# Maximum size and disappearance time in stacking-fault retrogrowth

Let a stacking fault of length $L$ grow under a fading supply of interstitials while it also shrinks at a constant rate:

$$\frac{dL}{dt}=K\,t^{-m}-R,\qquad L(0)=0,\qquad 0<m<1, \tag{1}$$

with positive constants $K$ and $R$. The fault reaches its greatest length $L_{\max}$ at the time $t_m$ and disappears at the time $t_0$, where

$$t_m=\left(\frac{K}{R}\right)^{1/m},\qquad L_{\max}=\frac{m\,R\,t_m}{1-m},\qquad t_0=t_m\,(1-m)^{-1/m}. \tag{2}$$

## Comments on the rate law

**At the symbols.** Time is counted from the start of oxidation, and the temperature $T$ is constant. $R$ is a length per time, and $K$ has the dimension $\text{length}\times\text{time}^{m-1}$, so $(K/R)^{1/m}$ is a time. The subscript of $t_m$ stands for "maximum". Retrogrowth means the stage $t_m<t<t_0$, in which the fault shrinks although oxidation continues.

**At the difference of two terms.** Take a model crystal in which the fault is a circular disc of one extra atomic layer, with diameter $L$. Each atom of the disc occupies an area $a$ and adds a fault energy $\varepsilon>0$. The edge is assigned no line energy. The disc then holds $N=\pi L^2/(4a)$ atoms.

The self-interstitials form an ideal dilute solution of uniform concentration $C_{\rm eq}(1+s)$, which the fault does not deplete. Here $C_{\rm eq}$ is the equilibrium concentration and $s$ the supersaturation. Their chemical potential, relative to the perfect crystal, is $k_BT\ln(1+s)$. It equals the energy $\varepsilon$ of an atom in the disc at

$$s_c=e^{\varepsilon/k_BT}-1 .$$

Let a unit length of edge take up atoms at the net rate $\kappa C_{\rm eq}(s-s_c)$, with a constant reaction coefficient $\kappa$. The perimeter is $\pi L$, so

$$\frac{dN}{dt}=\frac{\pi L}{2a}\,\frac{dL}{dt}=\pi L\,\kappa C_{\rm eq}(s-s_c).$$

The length cancels, which leaves

$$\frac{dL}{dt}=v_0\,(s-s_c),\qquad v_0=2a\kappa C_{\rm eq}. \tag{3}$$

A positive supersaturation is therefore not sufficient for growth: the fault shrinks whenever $s<s_c$.

**At the exponent.** Let the oxide grow from a bare surface by the parabolic law $X^2=fBt$. Here $X$ is the thickness, $f$ the oxygen fraction of the gas at fixed total pressure, and $B$ the parabolic constant for pure oxygen. The oxidation rate is $dX/dt=\tfrac12(fB/t)^{1/2}$. As a further premise, let $s$ follow this rate without delay and be proportional to its $n$th power, with $0<n<2$. Then $s=s_1(ft_1/t)^{n/2}$, where $s_1$ is the supersaturation in pure oxygen at a reference time $t_1$. Inserting this in (3) gives (1) with

$$m=\frac n2,\qquad K=v_0s_1\,(ft_1)^m,\qquad R=v_0s_c . \tag{4}$$

In this model, diluting the oxygen reduces $K$ and leaves $R$ and $m$ unchanged.

**At the initial condition.** The right side of (1) diverges at $t=0$, so the equation cannot be imposed there. A solution means a function that is continuous for $t\ge0$, vanishes at $t=0$, and satisfies the differential equation for $t>0$. There is at most one such function. The difference of two solutions has zero derivative for $t>0$, is constant by the mean value theorem, and is zero by continuity at the origin. We solve the problem for all $t>0$ and let the solution describe the fault up to its first return to zero.

## First derivation: integration in time

This route constructs $L(t)$, finds the maximum from the sign of the slope, and finds the zero last.

**At the lower limit.** Integrate (1) from a time $\delta>0$ to $t$:

$$L(t)-L(\delta)=\frac{K}{1-m}\left(t^{1-m}-\delta^{1-m}\right)-R\,(t-\delta). \tag{5}$$

As $\delta\to0$, continuity gives $L(\delta)\to0$, and $\delta^{1-m}\to0$ because $m<1$. Hence

$$L(t)=\frac{K\,t^{1-m}}{1-m}-R\,t . \tag{6}$$

This function is continuous, starts from zero and has the required derivative, so it is the solution. The divergent initial rate adds a finite length in a finite time.

**At the stationary point.** Since $m>0$, the growth term $Kt^{-m}$ falls strictly from infinity to zero. It passes through the value $R$ once, at the time given by

$$K\,t_m^{-m}=R,\qquad\text{that is,}\qquad t_m=\left(\frac KR\right)^{1/m}.$$

The slope of $L$ is positive before this time and negative after it, so the stationary point is the global maximum. The second derivative, $-mKt^{-m-1}$, is negative for all $t>0$: the curve is strictly concave.

**At the maximum length.** Multiplying the condition for $t_m$ by $t_m$ gives $Kt_m^{1-m}=Rt_m$. This eliminates $K$ from (6):

$$L_{\max}=\frac{Rt_m}{1-m}-Rt_m=\frac{m\,R\,t_m}{1-m}.$$

The first term is the length supplied by the growth term up to $t_m$, and the second is the length removed in the same time. The fraction $m$ of the supplied length remains at the maximum.

**At the second zero.** Write (6) as a product,

$$L(t)=t\left[\frac{K\,t^{-m}}{1-m}-R\right].$$

The factor $t$ accounts for the zero at the start. The bracket falls strictly from infinity to $-R$ and so vanishes once. At that time

$$t_0^{\,m}=\frac{K}{(1-m)R}=\frac{t_m^{\,m}}{1-m},\qquad t_0=t_m\,(1-m)^{-1/m}.$$

All three results in (2) are now established.

**At the factor $1-m$.** The first term in the bracket is the average of the growth term over the interval from $0$ to $t$. It exceeds the instantaneous value by the factor $1/(1-m)$. The fault is longest when the instantaneous growth term has fallen to $R$, and it disappears when the average has fallen to $R$. Beyond $t_0$ the rate in (1) stays negative, so the fault does not form again and its length is set to zero.

**At the shape of the curve.** Put $x=t/t_m$ in (6) and divide by $L_{\max}$:

$$\frac{L}{L_{\max}}=\frac{x^{1-m}-(1-m)\,x}{m}. \tag{7}$$

The exponent fixes the shape, while $K$ and $R$ set the scales of the two axes.

## Second derivation: a scaling symmetry and an inequality

This route evaluates no integral and sets no derivative to zero. It starts again from (1), finds the disappearance time first, and obtains the maximum from it.

**At the choice of variable.** Define $G(t)=L(t)+Rt$, the length the fault would have without the shrinkage term. If $L$ solves (1), then

$$\frac{dG}{dt}=K\,t^{-m},\qquad G(0)=0 .$$

This problem has at most one solution, by the argument given at the initial condition.

**At the symmetry.** For any $\lambda>0$, form the function $G_\lambda(t)=\lambda^{m-1}G(\lambda t)$. It is continuous and vanishes at $t=0$. By the chain rule,

$$\frac{dG_\lambda}{dt}=\lambda^{m-1}\,\lambda\,K(\lambda t)^{-m}=K\,t^{-m}.$$

Thus $G_\lambda$ solves the same problem as $G$, and uniqueness makes the two equal:

$$G(\lambda t)=\lambda^{1-m}\,G(t). \tag{8}$$

Stretching the time by a factor $\lambda$ stretches the supplied length by $\lambda^{1-m}$.

**At the relation between length and rate.** Differentiate (8) with respect to $\lambda$ and set $\lambda=1$. The result is Euler's relation for a homogeneous function, $t\,dG/dt=(1-m)G$. Write $u=Kt^{-m}-R$ for the net rate, so that $dG/dt=u+R$. Then $t(u+R)=(1-m)(L+Rt)$, and collecting the terms in $R$ gives

$$(1-m)\,L=t\,(u+mR). \tag{9}$$

The length at any instant follows algebraically from the time and the rate at that instant.

**At the existence of the solution.** So far we have shown that a solution, if there is one, obeys (9). Now take (9) as the definition of $L$. Since $t\,du/dt=-m(u+R)$, differentiation gives

$$(1-m)\frac{dL}{dt}=u+mR-m(u+R)=(1-m)\,u .$$

Also $tu=Kt^{1-m}-Rt$ tends to zero with $t$, so $L$ starts from zero. The function defined by (9) therefore solves (1).

**At the disappearance.** For $t>0$, equation (9) shows that $L$ has the sign of $u+mR$. The rate $u$ falls strictly from infinity towards $-R$, and $-mR$ lies above $-R$. The fault therefore exists until the rate has dropped to

$$u=-mR .$$

This condition reads $Kt_0^{-m}=(1-m)R$, so

$$t_0=\left[\frac{K}{(1-m)R}\right]^{1/m}.$$

The fault vanishes with the finite slope $-mR$. At that moment the growth term still offsets the fraction $1-m$ of the shrinkage term.

**At the curve measured from its end.** Because $L(t_0)=0$, we have $G(t_0)=Rt_0$. Apply (8) at the time $t_0$ with $\lambda=y=t/t_0$. This gives $G(t)=Rt_0\,y^{1-m}$ and hence $L=Rt_0\,(y^{1-m}-y)$. Introduce $w=y^m$, which runs from $0$ to $1$ during the life of the fault. Since $y^{1-m}-y=y^{1-m}(1-y^m)$,

$$L=R\,t_0\left[w^{1-m}(1-w)^m\right]^{1/m}. \tag{10}$$

The task is now to bound a weighted product of two positive numbers whose sum is $1$.

**At the bound.** The weighted inequality of the arithmetic and geometric means states that, for positive $p$ and $q$ and for $0<m<1$,

$$p^{1-m}q^{m}\le(1-m)\,p+m\,q ,$$

with equality if and only if $p=q$. Choose $p=w/(1-m)$ and $q=(1-w)/m$. The right side becomes $w+(1-w)=1$, whatever the value of $w$. Therefore

$$w^{1-m}(1-w)^m\le(1-m)^{1-m}\,m^m .$$

Raising this to the power $1/m$ and using (10) gives

$$L\le m\,(1-m)^{(1-m)/m}\,R\,t_0 . \tag{11}$$

**At the case of equality.** The condition $p=q$ reads $mw=(1-m)(1-w)$, or $w=1-m$. The bound is thus reached at a single time,

$$t_m=t_0\,(1-m)^{1/m}=\left(\frac KR\right)^{1/m}.$$

Since $(1-m)^{(1-m)/m}=(1-m)^{1/m}/(1-m)$, the right side of (11) is

$$L_{\max}=\frac{m\,R\,t_m}{1-m}.$$

Solving the relation between the two times for $t_0$ gives $t_0=t_m(1-m)^{-1/m}$. This completes (2) a second time.

## What each route assumes

**Shared premises.** Both routes take $K$, $R$ and $m$ as constants, start the fault from zero length at the origin of the power law, and use a rate that does not depend on $L$. In the disc model these properties come from a fixed temperature and gas composition, parabolic oxidation from a bare surface, and a supersaturation that follows a power of the oxidation rate. They also rest on uptake at the edge by a reaction with constant $\kappa$, with no line energy and no depletion of the interstitials.

**The first route assumes an integrable, decreasing growth term.** The condition $m<1$ enters at the lower limit of (5). For $m>1$ the term $\delta^{1-m}$ diverges, and for $m=1$ the integral $K\ln(t/\delta)$ diverges, so no solution starts from zero. The condition $m>0$ enters in the change of sign of the slope. For $m=0$ the rate is constant and there is no turning point.

The power law itself serves to put the answers in closed form. Replace it by any continuous, strictly decreasing function $g(t)$ that is integrable at the origin, starts above $R$ and tends to a limit below $R$. The slope still changes sign once and ends up below a negative constant, so the same steps give

$$g(t_m)=R,\qquad L_{\max}=\int_0^{t_m}(g-R)\,dt,\qquad \frac1{t_0}\int_0^{t_0}g\,dt=R .$$

**The second route assumes homogeneity.** It needs $g(\lambda t)=\lambda^{-m}g(t)$ for every $\lambda>0$, an initial condition that the rescaling leaves unchanged, and uniqueness of the solution. Setting $t$ to a fixed value in the first requirement shows that $g$ must be a power law. The range $0<m<1$ enters through the existence of the solution, through the rate reaching $-mR$, and through the positivity of the weights $m$ and $1-m$. The route needs no antiderivative, and the inequality proves at once that the maximum is global and is reached a single time.

**A starting length separates the routes.** Denote the function (6) by $L_*(t)$, and let the fault start with a length $L_i>0$. The first route gives $L=L_i+L_*(t)$. The time $t_m$ is unchanged, and the maximum rises by $L_i$. The disappearance is delayed by a time $\Delta t$ that solves $L_*(t_0+\Delta t)=-L_i$. A strictly concave curve lies below its tangent, and the tangent at $t_0$ has the slope $-mR$. Hence

$$0<\Delta t<\frac{L_i}{mR}. \tag{12}$$

In the second route the rescaled function would start from $\lambda^{m-1}L_i$, so (8) fails for $G$. It holds for $G-L_i$, but this quantity does not equal $Rt$ at the disappearance, which was the step that led to (10).

**A starting oxide separates them too.** With an initial thickness $X_i$, the parabolic law becomes $X^2=fB(t+\tau)$, where $\tau=X_i^2/(fB)$. The growth term is then $K(t+\tau)^{-m}$, which is not homogeneous in $t$. The first route still applies and gives $L=L_*(t+\tau)-L_*(\tau)$. For $\tau<t_m$ the fault is longest at the time $t_m-\tau$, with the length $L_{\max}-L_*(\tau)$. For $\tau\ge t_m$ the rate is negative at all $t>0$, and no fault grows.

## Comments on the result

**At the ratio of the two times.** The ratio $t_0/t_m$ contains neither $K$ nor $R$. The series of the logarithm gives

$$\ln\frac{t_0}{t_m}=-\frac{\ln(1-m)}{m}=1+\frac m2+\frac{m^2}{3}+\cdots .$$

All terms are positive, so the ratio increases strictly with $m$, from $e$ as $m\to0$ to infinity as $m\to1$. Retrogrowth therefore lasts more than $e-1$ times as long as growth. Conversely, any ratio above $e$ determines one value of $m$. The other constants then follow from $R=(1-m)L_{\max}/(mt_m)$ and $K=Rt_m^{\,m}$.

**At the reduction of $K$.** At fixed $R$ and $m$, each of the three quantities in (2) is proportional to $K^{1/m}$. By (4), $K$ is proportional to $f^m$. The exponents cancel, so

$$t_m(f)=f\,t_m(1),\qquad t_0(f)=f\,t_0(1),\qquad L_{\max}(f)=f\,L_{\max}(1), \tag{13}$$

where the argument $1$ denotes pure oxygen. Dilution contracts both axes of the curve by the factor $f$. The oxidation rate at the turning point, $\tfrac12(fB/t_m)^{1/2}$, is the same for every $f$, since it is the rate that sustains $s=s_c$.

**At diluted oxygen and 1150 °C.** For the model crystal, assume $v_0$ = 10 nm/s, $\varepsilon$ = 0.02 eV and $n$ = 0.5. Assume also a supersaturation $s_1$ = 0.3 in pure oxygen at the reference time $t_1$ of one hour. The numbers that follow belong to this model.

At $T$ = 1423.15 K the threshold is $s_c$ = 0.177, and (4) gives $R$ = 1.77 nm/s and $m$ = 0.25. The growth term at $t_1$ in pure oxygen is 3 nm/s. The ratio $t_0/t_m$ is 3.16, and the fault vanishes at the speed $mR$ = 0.443 nm/s for every dilution. Equation (2) gives:

| Oxygen fraction $f$ | $K(f)/K(1)$ | $t_m$ (h) | $L_{\max}$ (µm) | $t_0$ (h) |
|---|---|---|---|---|
| 1 | 1 | 8.23 | 17.5 | 26.0 |
| 0.5 | 0.841 | 4.11 | 8.74 | 13.0 |
| 0.2 | 0.669 | 1.65 | 3.50 | 5.20 |
| 0.1 | 0.562 | 0.823 | 1.75 | 2.60 |

In the last row $K$ is reduced by less than half, yet the maximum length and both times fall to one tenth. For that row, a starting length of 100 nm would delay the disappearance by 224 s, below the bound of 226 s from (12).

**At an oxidation of fixed duration.** An oxidation that lasts a time $t_p$ ends without a fault if $t_p\ge t_0(f)$. By (13), this requires

$$f\le\frac{t_p}{t_0(1)} .$$

For $t_p$ = 4.0 h the largest such oxygen fraction in the model is 0.154. At $f$ = 0.2 the oxidation ends during retrogrowth, and (7) gives a remaining length of 1.73 µm. At $f$ = 0.1 the fault disappears 1.40 h before the oxidation ends.

How much of the fault's life does an oxidation of fixed duration cover at each dilution? The plot shows the length (6) in the model at 1150 °C for the four oxygen fractions of the table, with $m$ = 0.25 and $R$ = 1.77 nm/s held fixed, so that each curve is the one for pure oxygen contracted by the factor $f$ along both axes. At the marked time $t_p$ = 4.0 h the fault is still growing in pure oxygen, is close to its maximum at $f$ = 0.5, is shrinking at $f$ = 0.2 and has already vanished at $f$ = 0.1.

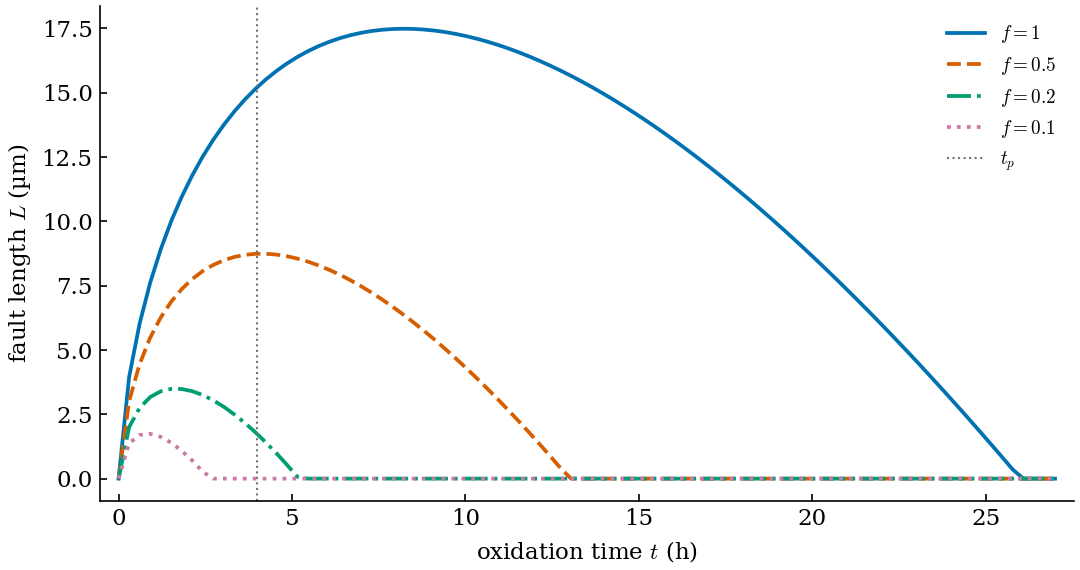

